A pyrometer measures one thing, the radiance $L$ that reaches it. To turn that into a temperature it needs a number from you, the emissivity setting $\varepsilon$. It then reports the temperature $T_r$ at which $\varepsilon B(T_r)=L$, where $B$ is the black-body radiance. Here is what that number does when a hot GaN film grows over a hotter susceptor.

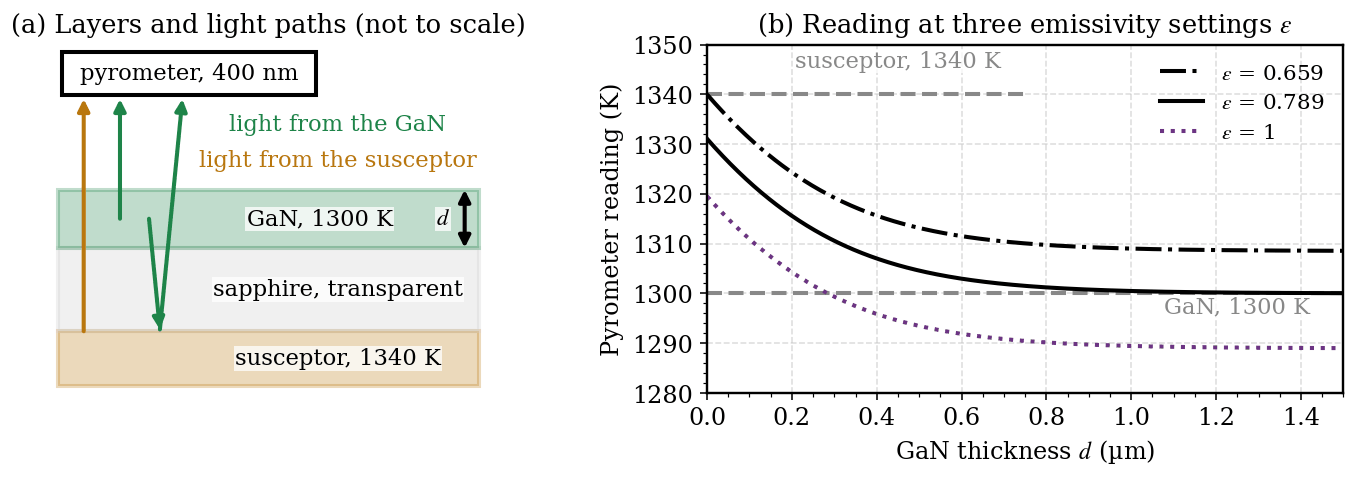

Start with the sketch on the left. Hot GaN absorbs at 400 nm, so it also emits there, and it dims the orange ray coming from below. As $d$ grows, green light replaces orange. The curves on the right come from a model of this exchange, with both temperatures held fixed, rough optical constants and no interference.

Now stay at the right edge of panel (b), where the film is opaque. All three curves are flat, yet only one lies on the GaN line. The film's surface reflects 21 percent, so it emits 0.789 of the black-body radiance, and that is the setting that works. Set $\varepsilon=1$ instead, and the instrument expects more light than a real surface at this temperature gives. It concludes that the surface is cooler. By how much? At this short wavelength,

$$\Delta T_r\approx-\frac{\lambda T^2}{c_2}\,\Delta\ln\varepsilon ,$$

with $\lambda$ the wavelength and $c_2=0.01439$ m K. At 1300 K the prefactor is 47 K, and $\ln(1/0.789)=0.237$, so the reading drops by 11 K. Check that against the spacing of the solid and dotted curves.

So the setting moves a curve up or down and hardly changes its shape. Flatness tells you that the film is opaque. It doesn't tell you that your setting is right.

Next, follow any single curve from left to right and measure its total fall. Compare it with the 40 K between the dashed lines. The fall is smaller, because the target's emissivity changes on the way: 0.659 for the susceptor seen through a vanishingly thin film, 0.789 for opaque GaN. The better emitter at the end makes up for part of the lower temperature. You can see how much: it is the vertical distance between the two black curves. Each of them is right at one end only.

Last, find the place where the dotted curve crosses the GaN line, and read the thickness below it. There the instrument displays exactly the film's temperature. In the model, about 40 percent of the light it receives at that point still comes from the susceptor. The extra light raises the reading, the setting of 1 lowers it, and the two errors cancel. Look at the slope there: grow a little more GaN, and the agreement is gone, though nothing has cooled.